# Wilks' two-sided tolerance limits from the smallest and largest reading

## 1. Premises and definitions

A quantity $X$, such as the leakage current of a DRAM capacitor at fixed bias and temperature, varies over a population with distribution function $F(x)=\Pr(X\le x)$. We take $n$ readings $X_1,\dots,X_n$, call the smallest $X_{\min}$ and the largest $X_{\max}$, and ask whether at least a fraction $p$ of the population lies between them. There are four premises.

1. **One population.** Every reading has the same distribution function $F$.
2. **Independence.** The readings are mutually independent.
3. **Continuity.** $F$ is continuous, so each single value has probability zero. Its shape is otherwise unknown.
4. **A fixed plan.** The sample size $n\ge 2$ and the fraction $p$, with $0<p<1$, are chosen before the readings are taken, and all $n$ readings are kept.

We write $q=1-p$ throughout. The **coverage** of the closed interval $[X_{\min},X_{\max}]$ is the fraction of the population inside it. By premise 3 the end points carry no probability, so the coverage is

$$C=F(X_{\max})-F(X_{\min}).$$

> **Predict.** The population is fixed. Is $C$ a fixed number too? Write down your answer to this and each later question before reading on.

A new sample has new extremes and therefore a new coverage, so $C$ is a random variable. The **confidence** is the probability, over repeated samples of size $n$, that the coverage reaches $p$:

$$\gamma_n(p)=\Pr(C\ge p).$$

Thus $p$ is a fraction of the population, while $\gamma_n(p)$ is a fraction of all possible samples. The two extremes are called **two-sided tolerance limits** with content $p$ and confidence $\gamma_n(p)$.

## 2. Removing the unknown distribution

The coverage depends on the readings through the values $F(X_i)$. Define $U_i=F(X_i)$, the fraction of the population at or below the $i$th reading.

> **Predict.** What is the probability that a reading falls in the lowest quarter of its own population? What does your answer suggest for the distribution of $U_i$?

The probability is $1/4$, and the same reasoning for any other fraction suggests that $U_i$ is uniform between 0 and 1. To prove it, fix $u$ with $0<u<1$ and consider the set of all $x$ with $F(x)\le u$.

The set is not empty, because $F$ tends to 0 at $-\infty$. It is bounded above, because $F$ tends to 1 at $+\infty$. It is closed, because $F$ is continuous. Since $F$ is nondecreasing, the set is therefore a half-line $(-\infty,x_u]$.

The end point belongs to the set, so $F(x_u)\le u$. Every $x>x_u$ has $F(x)>u$, and letting $x$ decrease to $x_u$ gives $F(x_u)\ge u$. Hence $F(x_u)=u$, and

$$\Pr(U_i\le u)=\Pr(X_i\le x_u)=F(x_u)=u. \tag{1}$$

Each $U_i$ is uniform on $[0,1]$. The $U_i$ are also independent, because each is a function of a different one of the independent readings.

> **Predict.** Could the smallest reading turn into anything other than the smallest of the $U_i$?

It cannot, because a nondecreasing function does not reverse the order of two values. With

$$A=\min_i U_i=F(X_{\min}),\qquad B=\max_i U_i=F(X_{\max}),$$

the coverage becomes

$$C=B-A. \tag{2}$$

The coverage is thus the range of $n$ independent uniform points on the unit interval. This description does not contain $F$, so $C$ has the same distribution for every continuous population. That is the meaning of **distribution-free**.

## 3. The two extremes together

To find the distribution of $B-A$, we first need the joint distribution of $A$ and $B$.

> **Predict.** Take $0\le a\le b\le 1$. What must each of the $n$ points do for both $A>a$ and $B\le b$ to hold? How probable is that?

Each point must fall in $(a,b]$. One point does so with probability $b-a$, and by independence the probabilities multiply:

$$\Pr(A>a,\;B\le b)=(b-a)^n.$$

In the same way $\Pr(B\le b)=b^n$. The event $B\le b$ splits into two disjoint parts, one with $A\le a$ and one with $A>a$. Subtracting the second part leaves the joint distribution function,

$$H(a,b)=\Pr(A\le a,\;B\le b)=b^n-(b-a)^n.$$

The joint density is the mixed derivative of $H$. Differentiating with respect to $a$ removes the first term and gives $n(b-a)^{n-1}$. Differentiating this with respect to $b$ gives

$$f(a,b)=n(n-1)(b-a)^{n-2},\qquad 0<a<b<1. \tag{3}$$

> **Predict.** Does this density account for all the probability, or could some be left on the boundary of the triangle, for instance on the line $a=b$?

Integrate over the triangle, first in $b$ and then in $a$:

$$\int_0^1\!\!\int_a^1 f(a,b)\,db\,da=\int_0^1 n(1-a)^{n-1}\,da=1.$$

No probability is left for the boundary. The factors in (3) can also be counted: there are $n$ choices for the lowest point, $n-1$ remaining choices for the highest, and the other $n-2$ points must each fall in the gap of length $b-a$.

## 4. The density of the coverage

Change variables from $(a,b)$ to $(a,c)$, with $c=b-a$. The inverse map is $b=a+c$, and its Jacobian determinant is 1. The joint density of $A$ and $C$ is therefore $n(n-1)c^{n-2}$, which does not depend on $a$.

> **Predict.** To obtain the density of $C$ we integrate over $a$. For a given width $c$, what are the limits?

The lower end of the interval must satisfy $a>0$, and the upper end must satisfy $a+c<1$. So $a$ runs from 0 to $1-c$, and the density of the coverage is

$$g(c)=\int_0^{1-c}n(n-1)c^{n-2}\,da=n(n-1)\,c^{n-2}(1-c),\qquad 0<c<1. \tag{4}$$

The factor $c^{n-2}$ comes from fitting the inner points between the extremes. The factor $1-c$ is the room in which an interval of width $c$ can slide within the unit interval.

## 5. The confidence

> **Predict.** The confidence is the area under $g$ from $p$ to 1. Which powers of $p$ will appear, and with which signs?

Expand the product in (4) and integrate term by term:

$$\gamma_n(p)=n(n-1)\int_p^1\left(c^{n-2}-c^{n-1}\right)dc=\Big[\,n\,c^{n-1}-(n-1)\,c^{n}\Big]_p^1 .$$

At the upper limit the bracket equals $n-(n-1)=1$. Subtracting its value at the lower limit gives **Wilks' result**:

$$\boxed{\;\gamma_n(p)=1-n\,p^{\,n-1}+(n-1)\,p^{\,n}\;} \tag{5}$$

Under premises 1 to 4, the interval from the smallest to the largest of $n$ readings covers at least a fraction $p$ of the population with this probability.

> **Predict.** What should (5) give as $p\to0$, as $p\to1$, and for $n=2$?

As $p\to0$ both powers vanish and the confidence tends to 1. As $p\to1$ it tends to $1-n+(n-1)=0$. For $n=2$ it is $1-2p+p^2=(1-p)^2$.

The last case can be checked by geometry. The pair $(U_1,U_2)$ is uniform on the unit square, and the condition $|U_1-U_2|\ge p$ selects two corner triangles with legs $1-p$. Their areas add to $(1-p)^2$.

## 6. A second route, by counting failures

Call a sample a **failure** if $C<p$, and write its probability as $\beta_n=1-\gamma_n(p)$.

> **Predict.** If the lowest point $A$ lies above $q$, can the sample succeed? If it lies at some $a\le q$, where must the other points be for the sample to fail?

If $A>q$, all $n$ points lie in $(q,1]$, which has length $p$, so the sample fails. This case has probability $p^n$.

If the lowest point lies at $a\le q$, the sample fails when the other $n-1$ points all fall in $(a,a+p)$. That window fits inside the unit interval, so they do so with probability $p^{n-1}$. Integrating over $a$ from 0 to $q$, and allowing any of the $n$ points to be the lowest, gives $nq\,p^{n-1}$.

The two cases are disjoint and include every failure, so

$$\beta_n=p^n+nq\,p^{n-1}=p^{n-1}\left[1+(n-1)q\right]. \tag{6}$$

Putting $q=1-p$ gives $\beta_n=n\,p^{n-1}-(n-1)p^n$, in agreement with (5).

## 7. Two statements that differ from the result

> **Predict.** Does (5) also give the confidence that at most $q/2$ of the population lies beyond each limit?

It does not. That event requires $A\le q/2$ and $B\ge1-q/2$. It implies $C\ge p$, but a sample can also succeed with unequal tails.

The probability that no point falls in the lower tail of length $q/2$ is $(1-q/2)^n$, and the same holds for the upper tail. Both tails are empty with probability $p^n$. By inclusion and exclusion, the confidence for equal tails is

$$\gamma_n^{\mathrm{tails}}=1-2\left(1-\frac q2\right)^n+p^n\le\gamma_n(p). \tag{7}$$

Equation (5) concerns the sum of the two uncovered tails, however that sum is divided.

> **Predict.** What is the probability that one further independent reading from the same population falls between the limits?

For a given sample this probability is $C$. Averaged over samples it is the mean coverage, which follows from (4):

$$\mathrm E[C]=\int_0^1 c\,g(c)\,dc=n(n-1)\left(\frac1n-\frac1{n+1}\right)=\frac{n-1}{n+1}. \tag{8}$$

Symmetry gives the same answer. Among $n+1$ readings, the last is equally likely to hold each rank, and it lies outside the limits in two of the $n+1$ ranks. Setting the mean coverage equal to $p$ requires $n=(1+p)/(1-p)$, and the confidence reached at that sample size must still be found from (5).

## 8. Choosing the sample size

Let a target confidence $\gamma_0$ be given, with $0<\gamma_0<1$.

> **Predict.** Can planning for one more reading lower the confidence? Can every such target be reached?

Use (6) for $n$ and for $n+1$, together with $p+q=1$:

$$\gamma_{n+1}(p)-\gamma_n(p)=p^{n-1}\left[1+(n-1)q-p(1+nq)\right]=nq^2p^{n-1}>0. \tag{9}$$

The confidence rises with every added reading. Moreover $\beta_n\to0$ as $n\to\infty$, because (6) is a decaying geometric factor times a factor linear in $n$. There is therefore a smallest sufficient sample size $n_*$, the first integer $n\ge2$ with

$$p^{n-1}\left[1+(n-1)q\right]\le1-\gamma_0. \tag{10}$$

> **Predict.** How does $n_*$ grow as the permitted uncovered fraction $q$ shrinks?

Let $q\to0$ and $n\to\infty$ with $nq\to\lambda$. Then $(n-1)\ln(1-q)\to-\lambda$, so $p^{n-1}\to e^{-\lambda}$ and

$$\beta_n\to(1+\lambda)e^{-\lambda}.$$

This limit has derivative $-\lambda e^{-\lambda}$, so it falls strictly from 1 to 0 as $\lambda$ runs over the positive numbers. It equals $1-\gamma_0$ at a single value $\lambda_*$. For small enough $q$, a fixed $\lambda$ above $\lambda_*$ meets the target and a fixed $\lambda$ below it does not. Hence

$$n_*\,q\to\lambda_*\quad(q\to0),\qquad(1+\lambda_*)e^{-\lambda_*}=1-\gamma_0. \tag{11}$$

In this limit the required number of readings is inversely proportional to $q$.

## 9. What independence and continuity contribute

> **Predict.** Consider two changes. In the first, one reading is copied $n$ times. In the second, independent readings are rounded by the meter. Which change can destroy the confidence statement?

The first destroys it. Each copy has distribution $F$, but the two extremes coincide, so $C=0$ and the confidence is zero. Premise 2 therefore cannot be dropped.

For the second, describe rounding by a nondecreasing function $r$. The extremes of the rounded readings are $r(X_{\min})$ and $r(X_{\max})$. Any value $x$ between $X_{\min}$ and $X_{\max}$ satisfies

$$r(X_{\min})\le r(x)\le r(X_{\max}).$$

The closed interval between the rounded extremes thus covers at least a fraction $C$ of the population of rounded values. For that population, (5) is a lower bound on the confidence.

## 10. Illustration: leakage currents of DRAM capacitors

Take a model population of DRAM capacitors, and let $X$ be the magnitude of the leakage current at one fixed bias and temperature. Each reading comes from a different capacitor, and premises 1 to 4 are assumed to hold. We want limits with content $p$ = 0.99 and confidence at least $\gamma_0$ = 0.95.

> **Predict.** By (8), a sample of 199 capacitors has a mean coverage equal to the required content. Is that sample large enough?

It is not, as the first row of the table shows. The mean coverage is computed from (8) and the confidence from (5).

| Readings $n$ | Mean coverage | Confidence $\gamma_n(p)$ |
|---|---|---|
| 199 | 0.99000 | 0.5926 |
| 472 | 0.99577 | 0.9498 |
| 473 | 0.99578 | 0.9502 |

The second row falls short of the target and the third meets it. Since the confidence increases with $n$ by (9), the smallest sufficient sample is $n_*$ = 473 capacitors. At this size the equal-tails statement (7) has confidence 0.822, which is below the target.

Wilks' confidence (5) is compared with the equal-tails confidence (7) in the figure, which shows both against the number of readings $n$ at the fixed content $p$ = 0.99. Wilks' confidence is only 0.59 at $n$ = 199, where the mean coverage equals $p$, and first reaches the target $\gamma_0$ = 0.95 at $n_*$ = 473. The equal-tails curve lies below it, so that stricter statement needs more readings for the same confidence.

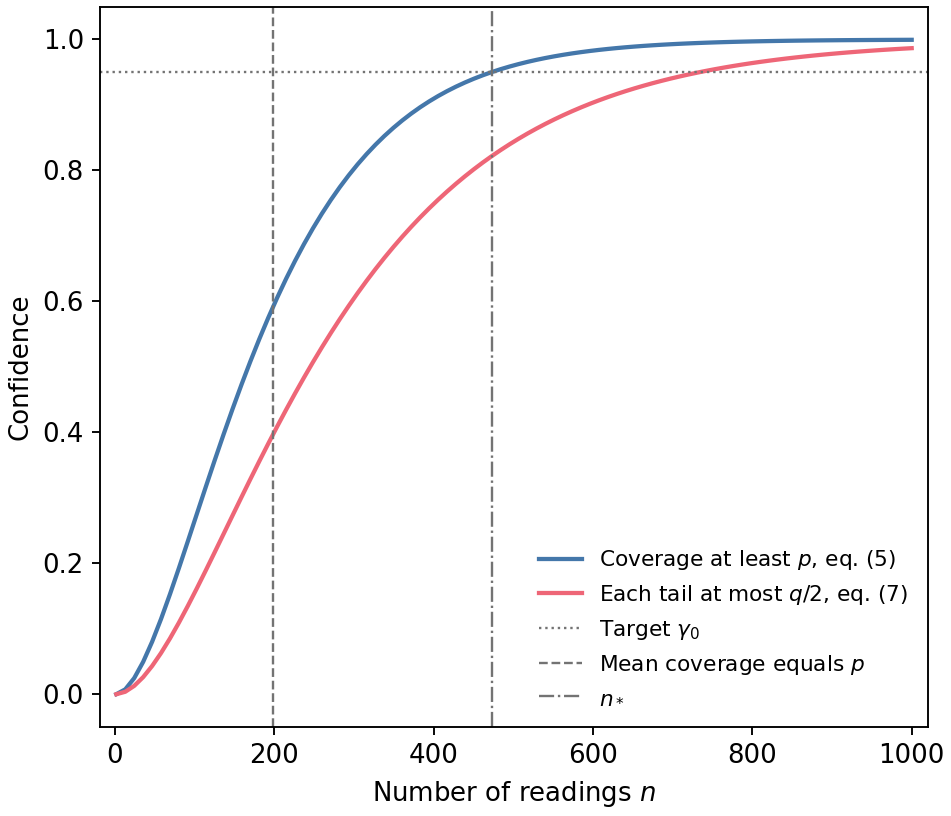

The limiting rule (11) gives $\lambda_*$ = 4.744 and the estimate $\lambda_*/q$ = 474.4. If the permitted uncovered fraction were tightened to 10⁻⁶, condition (10) would require about 4.74 × 10⁶ capacitors at the same confidence.

Now suppose that the 473 readings, made up for this exercise, have a smallest value of 0.22 fA and a largest value of 5.1 fA. These two currents are the tolerance limits.

> **Predict.** Do we now know that this particular interval covers the required fraction?

We do not, because its coverage depends on the unknown $F$. To show this, define for currents $I\ge0$ the continuous distribution function

$$L(I;I_m)=\frac{I^k}{I^k+I_m^k},$$

which has median $I_m$, and take an assumed exponent $k$ = 4. Two model populations are built from it.

- **Model 1** has $F_1(I)=L(I;I_0)$, with an assumed median $I_0$ = 1 fA.
- **Model 2** has $F_2(I)=(1-w)L(I;I_0)+wL(I;I_1)$. It contains a leaky group with an assumed share $w$ = 0.02 and an assumed median $I_1$ = 20 fA.

Subtracting the distribution function at the lower limit from that at the upper limit gives a coverage of 0.9962 in model 1 and 0.9763 in model 2. The same interval reaches the required content in the first model and misses it in the second.

In model 2 this sample is one of the failures. By (2), failures have the same total probability in both models, and by (6) that probability is 0.0498. The statement supported by the readings is therefore this: with confidence 0.9502, at least 99% of the capacitors in the population have leakage currents between 0.22 fA and 5.1 fA.